\paragraph{On the premises.}
A synapse stores a weight $w$ in the window $-w_m\le w\le w_m$. One training step requests the change $u$, and the device carries out
\begin{equation}
\Delta w = u-|u|\,\frac{w}{w_m},\qquad u=-\eta g,\qquad g=h(w-w_0)+s z .
\label{eq:rule}
\end{equation}
Here $\eta>0$ is the learning rate, $h>0$ the curvature of a quadratic loss with its minimum at $w_0$, and $|w_0|<w_m$. The number $z$ is Gaussian with mean 0 and variance 1, drawn afresh at each step and independent of the present weight, so $s>0$ is the standard deviation of the gradient noise. A request with $|u|>w_m$ is limited to magnitude $w_m$, with its sign kept. The symbol $E$ denotes the average over the noise.

\paragraph{On the words ``symmetry point''.}
For $u>0$ the rule gives $\Delta w=|u|(1-w/w_m)$. For $u<0$ it gives $\Delta w=-|u|(1+w/w_m)$. The two step sizes agree if and only if $w=0$. At $w>0$ the downward step is the larger one, and at $w<0$ the upward step is. An equal pair of up and down requests, both evaluated at the same $w$, therefore sums to $-2|u|w/w_m$, which points towards $w=0$.

\paragraph{On scaled variables.}
Set
\begin{equation}
x=\frac{w}{w_m},\quad x_0=\frac{w_0}{w_m},\quad \sigma=\frac{s}{h w_m},\quad \varepsilon=\eta h,\quad G=\frac{g}{h w_m}=x-x_0+\sigma z .
\end{equation}
Then $u/w_m=-\varepsilon G$ before limiting. Let $C$ be $G$ limited to the interval from $-1/\varepsilon$ to $1/\varepsilon$. The step becomes
\begin{equation}
x_{n+1}=x_n-\varepsilon\bigl(C+|C|\,x_n\bigr).
\label{eq:step}
\end{equation}

\paragraph{On why the weight stays in its window.}
With $v=-\varepsilon C$, so that $|v|\le1$, the step reads
\begin{equation}
x_{n+1}=(1-|v|)\,x_n+|v|\,\mathrm{sgn}(v).
\end{equation}
This is a weighted average of $x_n$ and one of the end points $\pm1$. A weight that starts in $[-1,1]$ therefore remains there.

\paragraph{On the mean of $|g|$.}
The term $|u|$ does not average to zero when $u$ does. Define $A(\mu)=E|\mu+\sigma z|$. At $\mu=0$,
\begin{equation}
A(0)=2\sigma\int_0^\infty z\,\frac{e^{-z^2/2}}{\sqrt{2\pi}}\,dz=\sigma\sqrt{\frac{2}{\pi}}\equiv\kappa .
\end{equation}
The slope is the probability of a positive argument minus that of a negative one. Differentiation under the average is allowed because $|\mu+\sigma z|$ changes by at most $|\delta\mu|$ when $\mu$ changes by $\delta\mu$. Hence
\begin{equation}
A'(\mu)=\mathrm{erf}\!\left(\frac{\mu}{\sigma\sqrt2}\right),\qquad
A''(\mu)=\frac{\kappa}{\sigma^2}\,e^{-\mu^2/2\sigma^2}.
\label{eq:slopes}
\end{equation}
Integration from $\mu=0$ gives
\begin{equation}
A(\mu)=\kappa\,e^{-\mu^2/2\sigma^2}+\mu\,\mathrm{erf}\!\left(\frac{\mu}{\sigma\sqrt2}\right).
\label{eq:A}
\end{equation}
Since $0<A''\le\kappa/\sigma^2$ and $A'(0)=0$, integrating twice yields
\begin{equation}
\kappa\le A(\mu)\le\kappa\left(1+\frac{\mu^2}{2\sigma^2}\right).
\label{eq:Abound}
\end{equation}

\paragraph{On the balance that fixes the weight.}
Without the limiter, the mean step at fixed $x$ is $-\varepsilon F(x)$ with
\begin{equation}
F(x)=x-x_0+x\,A(x-x_0).
\label{eq:F}
\end{equation}
If noise dominates the gradient, $|x-x_0|\ll\sigma$, then (\ref{eq:Abound}) permits the replacement of $A$ by $\kappa$. The balance $F=0$ turns into $(1+\kappa)x=x_0$, and its solution is
\begin{equation}
x_*=\frac{x_0}{1+\kappa},\qquad\text{that is,}\qquad
w_*=\frac{w_0}{1+\dfrac{s}{h w_m}\sqrt{\dfrac{2}{\pi}}}.
\label{eq:result}
\end{equation}
Two points remain to be justified: how far $x_*$ lies from the root of the full function $F$, and why the mean weight goes to that root.

\paragraph{On what ``noise dominates'' demands.}
At the balance (\ref{eq:result}) the mean scaled gradient is $x_*-x_0=-\kappa x_*$. Its ratio to the noise is
\begin{equation}
\frac{|x_*-x_0|}{\sigma}=\sqrt{\frac{2}{\pi}}\,|x_*| .
\label{eq:ratio}
\end{equation}
The premise is thus consistent with its own result when $|w_*|\ll w_m$: the settled weight has to lie well inside the window.

\paragraph{On the uniqueness of the balance.}
Differentiate (\ref{eq:F}) and write $\mu=x-x_0$:
\begin{equation}
F'(x)=1+A(\mu)+\mu A'(\mu)+x_0A'(\mu)\ge 1+\kappa-|x_0|\equiv\lambda .
\label{eq:lambda}
\end{equation}
The inequality uses $A\ge\kappa$, $\mu A'(\mu)\ge0$ and $|A'|\le1$. Because $|x_0|<1$, $\lambda$ is positive and $F$ increases strictly. Moreover $F(0)=-x_0$ and $F(x_0)=\kappa x_0$ have opposite signs for $x_0\ne0$. So $F$ has one root $x_e$, and it lies strictly between $0$ and $x_0$. For $x_0=0$ the root is $x_e=0$.

\paragraph{On the error of the closed form.}
Take $x_0>0$; the case $x_0<0$ follows by reversing the signs of $x$ and $x_0$ together. Insert $x_*$ into (\ref{eq:F}) and use $x_*-x_0=-\kappa x_*$, the bound (\ref{eq:Abound}) and $\kappa^2/\sigma^2=2/\pi$:
\begin{equation}
0\le F(x_*)=x_*\bigl[A(-\kappa x_*)-\kappa\bigr]\le\frac{\kappa x_*^3}{\pi}.
\end{equation}
Since the slope of $F$ is at least $\lambda$, the mean value theorem gives
\begin{equation}
0\le x_*-x_e\le\frac{\kappa x_*^3}{\pi\lambda}.
\label{eq:error}
\end{equation}
The full balance therefore lies no farther from the symmetry point than the closed form does, and the relative difference is at most $\kappa x_*^2/(\pi\lambda)$.

\paragraph{On the limiter.}
Limiting changes the mean step, and this change must be controlled. For $a\ge0$ and $b>0$,
\begin{equation}
\frac{a^2}{4b}-a+b=\frac{(a-2b)^2}{4b}\ge0 ,
\end{equation}
so $\max(a-b,0)\le a^2/(4b)$. With $a=|G|$ and $b=1/\varepsilon$ this gives $|G-C|\le\varepsilon G^2/4$. In the window,
\begin{equation}
E\,G^2=(x-x_0)^2+\sigma^2\le(1+|x_0|)^2+\sigma^2\equiv M .
\end{equation}
The quantity $C+|C|x$ differs from $G+|G|x$ by at most $(1+|x|)|G-C|\le2|G-C|$. The mean step of (\ref{eq:step}) is therefore $-\varepsilon(F+\delta)$ with $|\delta|\le\varepsilon M/2$.

\paragraph{On why the mean settles at the balance.}
A zero of the mean step does not by itself locate the mean of a fluctuating weight, because $F$ is not linear. Follow the squared distance $y_n^2$ with $y_n=x_n-x_e$. Squaring (\ref{eq:step}) and averaging at fixed $x_n$ gives
\begin{equation}
E\bigl[y_{n+1}^2\,|\,x_n\bigr]=y_n^2-2\varepsilon y_n(F+\delta)+\varepsilon^2E\bigl[(C+|C|x_n)^2\,|\,x_n\bigr].
\end{equation}
Three bounds apply. From (\ref{eq:lambda}) and $F(x_e)=0$, $y_nF\ge\lambda y_n^2$. From $|y_n|\le2$, $2\varepsilon|y_n\delta|\le2\varepsilon^2M$. From $|C|\le|G|$ and $|x_n|\le1$, the last term is at most $4\varepsilon^2M$. Together,
\begin{equation}
E\,y_{n+1}^2\le(1-2\varepsilon\lambda)\,E\,y_n^2+6\varepsilon^2M .
\label{eq:contract}
\end{equation}
For $2\varepsilon\lambda<1$, iteration produces a geometric series, and
\begin{equation}
\limsup_{n\to\infty}E\,y_n^2\le\frac{6\varepsilon^2M}{2\varepsilon\lambda}=\frac{3\varepsilon M}{\lambda}.
\end{equation}
Since $|E\,y_n|\le\sqrt{E\,y_n^2}$, the mean weight obeys
\begin{equation}
\limsup_{n\to\infty}\,|E\,x_n-x_e|\le\sqrt{\frac{3\varepsilon M}{\lambda}} .
\label{eq:settle}
\end{equation}
The right side tends to zero with $\varepsilon$. In this sense the mean settles at $x_e$ for small updates, and (\ref{eq:error}) connects $x_e$ with the closed form (\ref{eq:result}).

\paragraph{On the learning rate.}
The gradient term and the asymmetry term of the mean step both carry one factor $\eta$, which cancels in $F=0$. Let $\eta\to0$ at fixed $h$, $s$, $w_m$ and $w_0\ne0$. By (\ref{eq:settle}) the long-time scatter about $x_e$ vanishes, while $x_e$ stays where it is. Because $F(x_0)=\kappa x_0\ne0$, that place is not the loss minimum. A smaller learning rate narrows the bound on the scatter and leaves the bias.

\paragraph{On reading the bias as a penalty.}
With $E|g|$ replaced by $s\sqrt{2/\pi}$, the mean step is $-\eta\,dL/dw$ for
\begin{equation}
L(w)=\frac h2(w-w_0)^2+\frac{s}{2w_m}\sqrt{\frac2\pi}\,w^2 .
\end{equation}
The second term is a quadratic penalty centred on the symmetry point. Its strength grows with the noise and falls with the width of the window. The minimum of $L$ is $w_*$.

\paragraph{On the numbers for a ferroelectric synapse.}
Consider a model of a Hf$_{0.5}$Zr$_{0.5}$O$_2$ ferroelectric synapse that obeys (\ref{eq:rule}), where $w$ is the conductance measured from the symmetry point and expressed in weight units. Let $s/(h w_m)=0.8$ and $w_0/w_m=0.2$, and take an assumed learning rate $\eta h=0.0001$. Then
\begin{equation}
\kappa=0.8\times\sqrt{2/\pi}=0.638,\qquad
\frac{w_*}{w_m}=\frac{0.2}{1+0.638}=0.1221.
\end{equation}
The closed form $w_*$ is 61.0 per cent of the target value $w_0$. By (\ref{eq:ratio}) the mean gradient at this point is 9.74 per cent of the noise spread.

The root of the full balance, with $A$ from (\ref{eq:A}), is $x_e=0.1219$. The closed form exceeds it by 0.19 per cent of $x_*$, within the bound of 0.21 per cent from (\ref{eq:error}).

The plot below shows the settled weight as a fraction of its target against the gradient noise, from the closed form and from the full balance at two fixed targets: $w_0/w_m=0.2$, as in the example, and one close to the edge of the window, with its value in the legend. All curves fall as the noise grows, and the vertical line marks the example's noise, $s/(h w_m)=0.8$. For the example's target the full balance nearly coincides with the closed form, whereas for the target near the edge it lies visibly lower at moderate noise.

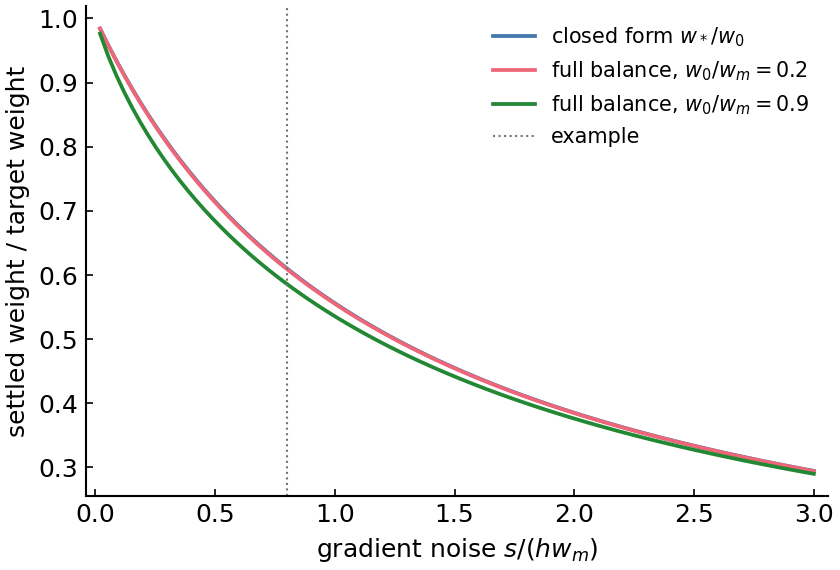

For the assumed learning rate, (\ref{eq:settle}) places the long-time mean within 0.021 of $x_e$. The displacement from the loss minimum, $x_0-x_e=0.0781$, is larger than this margin, so the model's mean weight settles below its target, on the side of the symmetry point.